# Why does my two-orbital model keep a Si(001) dimer level?

**Question**

I am modelling one silicon dimer on Si(001), and its tilt is given as about 18°. Each dimer atom has one dangling-bond orbital, and the two orbitals together hold two electrons. My conventions are:

- $q$ is the height of atom 1 minus the height of atom 2. The bond length $d$ is fixed, so the tilt $\theta$ obeys $\sin\theta=|q|/d$.
- The orbitals are orthonormal, with energies $-\alpha q$ on atom 1 and $+\alpha q$ on atom 2, where $\alpha>0$. The raised atom thus has the lower orbital energy.
- The matrix element between them is $-t$, with $t$ real and nonzero.
- Everything except these two electrons resists the tilt with an elastic energy $Kq^2/2$, where $K>0$.
- There is no explicit repulsion between the electrons and no coupling to other dimers.

My parameters are assumed: $|t|=$ 0.33 eV, $\alpha=$ 0.6 eV/Å, $K=$ 1.3 eV/Å² and $d=$ 2.4 Å.

**The following attempt is wrong. I cannot find the bad line.**

1. The one-electron Hamiltonian is
$$H=\begin{pmatrix}-\alpha q&-t\\-t&\alpha q\end{pmatrix},$$
with levels $\pm s(q)$, where $s(q)=\sqrt{t^2+\alpha^2q^2}$.
2. The bonding level is filled, so the total energy is
$$E_{\rm w}(q)=\tfrac12Kq^2-s(q).$$
3. The curvature at the level geometry is $E_{\rm w}''(0)=K-\alpha^2/|t|$. Buckling therefore needs $\alpha^2/K>|t|$.
4. With my parameters $\alpha^2/K=$ 0.277 eV, which is less than $|t|$. The slope $E_{\rm w}'(q)=q\,(K-\alpha^2/s)$ is then positive for every $q>0$, because $s\ge|t|$. The dimer stays level, with a gap $2|t|=$ 0.660 eV.

Where does the tilt get lost, and what are the correct gap, charge transfer and barrier to flipping?

---

**Answer**

Your Hamiltonian and its levels are right. The total energy in step 2 contains one electron, while your dimer has two.

## The symptom

The level dimer contradicts the given tilt, but that clash alone could be blamed on the assumed parameters. A test that needs no parameter values settles the matter.

Raise both orbital energies by the same amount $c$. Both levels of $H$ then rise by $c$, and the eigenvectors do not change. Two electrons must gain $2c$ in total. Your $E_{\rm w}$ gains $c$, so it describes a dimer with a single electron.

## The faulty line

The fault is the term $-s(q)$ in step 2. It is the energy of the bonding *level*, and the total energy needs that level multiplied by its *occupation*. The Pauli principle admits two electrons of opposite spin. Putting both in the bonding level costs $-2s$; one in each level gives $0$, and both in the antibonding level give $+2s$. The ground state is the first of these, so

$$E(q)=\tfrac12Kq^2-2\sqrt{t^2+\alpha^2q^2}.$$

## The mended derivation

**Criterion.** The first derivative is

$$E'(q)=q\left(K-\frac{2\alpha^2}{s(q)}\right),\qquad E''(0)=K-\frac{2\alpha^2}{|t|}.$$

Define

$$s_0=\frac{2\alpha^2}{K},\qquad r=\frac{|t|}{s_0}=\frac{K|t|}{2\alpha^2}.$$

If $r\ge1$, then $s(q)>s_0$ for every $q\neq0$. The energy rises on both sides of $q=0$, and the dimer is level. If $r<1$, the curvature at $q=0$ is negative and the dimer buckles. The criterion is therefore

$$\boxed{\frac{2\alpha^2}{K}>|t|}$$

Perturbation theory shows the same factor of two. At $q=0$ the bonding and antibonding levels are $2|t|$ apart, and the tilt couples them with a matrix element of magnitude $\alpha|q|$. To second order each bonding electron is lowered by $\alpha^2q^2/(2|t|)$. Two electrons gain $\alpha^2q^2/|t|$, which must exceed the elastic cost $Kq^2/2$. This mixing of two nondegenerate levels by a distortion is the pseudo-Jahn-Teller mechanism.

**Tilt.** For $r<1$ the slope vanishes away from $q=0$ where $s(q)=s_0$, which gives

$$q_0=\pm\frac{\sqrt{s_0^2-t^2}}{\alpha}=\pm\frac{s_0}{\alpha}\sqrt{1-r^2}.$$

The energy falls from $q=0$ to $|q_0|$ and rises beyond it, so these are the two minima.

**Gap.** Here the gap means the separation of the two one-electron levels at fixed geometry. At the minima it is

$$2s_0=\frac{4\alpha^2}{K}.$$

**Charge transfer.** Let $c_1,c_2$ be the amplitudes of the bonding state on the two atoms. The first row of $Hc=-s\,c$ gives $t\,c_2=(s-\alpha q)\,c_1$. Since $t^2=(s-\alpha q)(s+\alpha q)$, normalisation leads to

$$|c_1|^2=\frac{s+\alpha q}{2s},\qquad n_1=2|c_1|^2=1+\frac{\alpha q}{s}.$$

The level dimer has one electron on each atom. At $q=+|q_0|$ the number moved from the lowered atom to the raised one is

$$\Delta n=\frac{\alpha|q_0|}{s_0}=\sqrt{1-r^2}.$$

The difference between the two populations is twice this number.

**Barrier.** Flipping takes $q$ from $+|q_0|$ to $-|q_0|$, and the highest point on the way is $q=0$. With $Kq_0^2/2=(s_0^2-t^2)/s_0$,

$$E(0)-E(q_0)=-2|t|-\frac{s_0^2-t^2}{s_0}+2s_0=s_0-2|t|+\frac{t^2}{s_0}=\frac{2\alpha^2}{K}(1-r)^2.$$

**A check at $t\to0$.** Both electrons then sit on the raised atom, and each pulls with a force $\alpha$. The balance $K|q_0|=2\alpha$ gives a level separation $2\alpha|q_0|=4\alpha^2/K$, as above. The one-electron energy would give half of this.

## Size of the error for your dimer

Your parameters give $s_0=$ 0.554 eV and $r=$ 0.596. The correct criterion is met, while the one-electron criterion, which amounts to $r<1/2$, is not.

| Quantity | Wrong, one electron | Mended, two electrons |
|---|---:|---:|
| Curvature at $q=0$ (eV/Å²) | 0.209 | −0.882 |
| Height difference (Å) | 0 | 0.741 |
| Tilt (degrees) | 0 | 18.0 |
| Gap (eV) | 0.660 | 1.11 |
| Electrons transferred | 0 | 0.803 |
| Barrier to flipping (meV) | none | 90.5 |

The slip changes the sign of the curvature and so removes the whole tilt. It also makes the gap too small by 0.448 eV, or 40.4 percent of the correct value.

The wrong energy $E_{\rm w}(q)$ is compared with the mended energy $E(q)$ in the plot, each measured from its own value at $q=0$, for your $|t|=$ 0.33 eV, $\alpha=$ 0.6 eV/Å and $K=$ 1.3 eV/Å². The one-electron curve has its only minimum at the level geometry, whereas the two-electron curve has a maximum there and two minima at $q=\pm$0.741 Å, lower by the barrier of 90.5 meV.

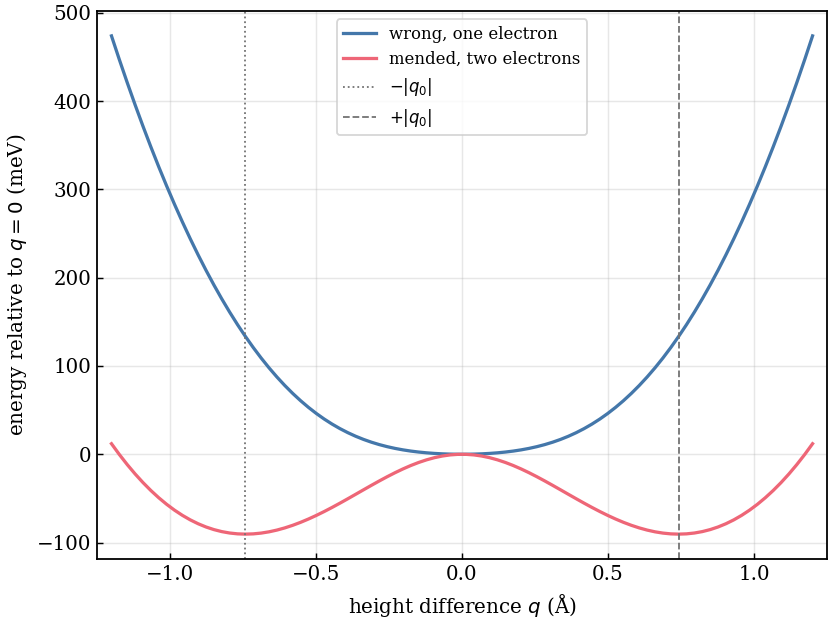

The size of the damage depends on $r$:

- For $r<1/2$ both energies buckle, and the wrong gap $2\alpha^2/K$ is half the correct one.
- For $1/2\le r<1$ the wrong energy leaves the dimer level, and its gap $2|t|$ is $r$ times the correct one. Your dimer belongs here.
- For $r\ge1$ both energies leave the dimer level, and the gap is $2|t|$ in both.

The mended tilt matches the given 18°, but this does not determine the parameters of silicon. One tilt supplies one equation for $t$, $\alpha$, $K$ and $d$, so the gap, charge transfer and barrier in the table belong to the model with your assumed values.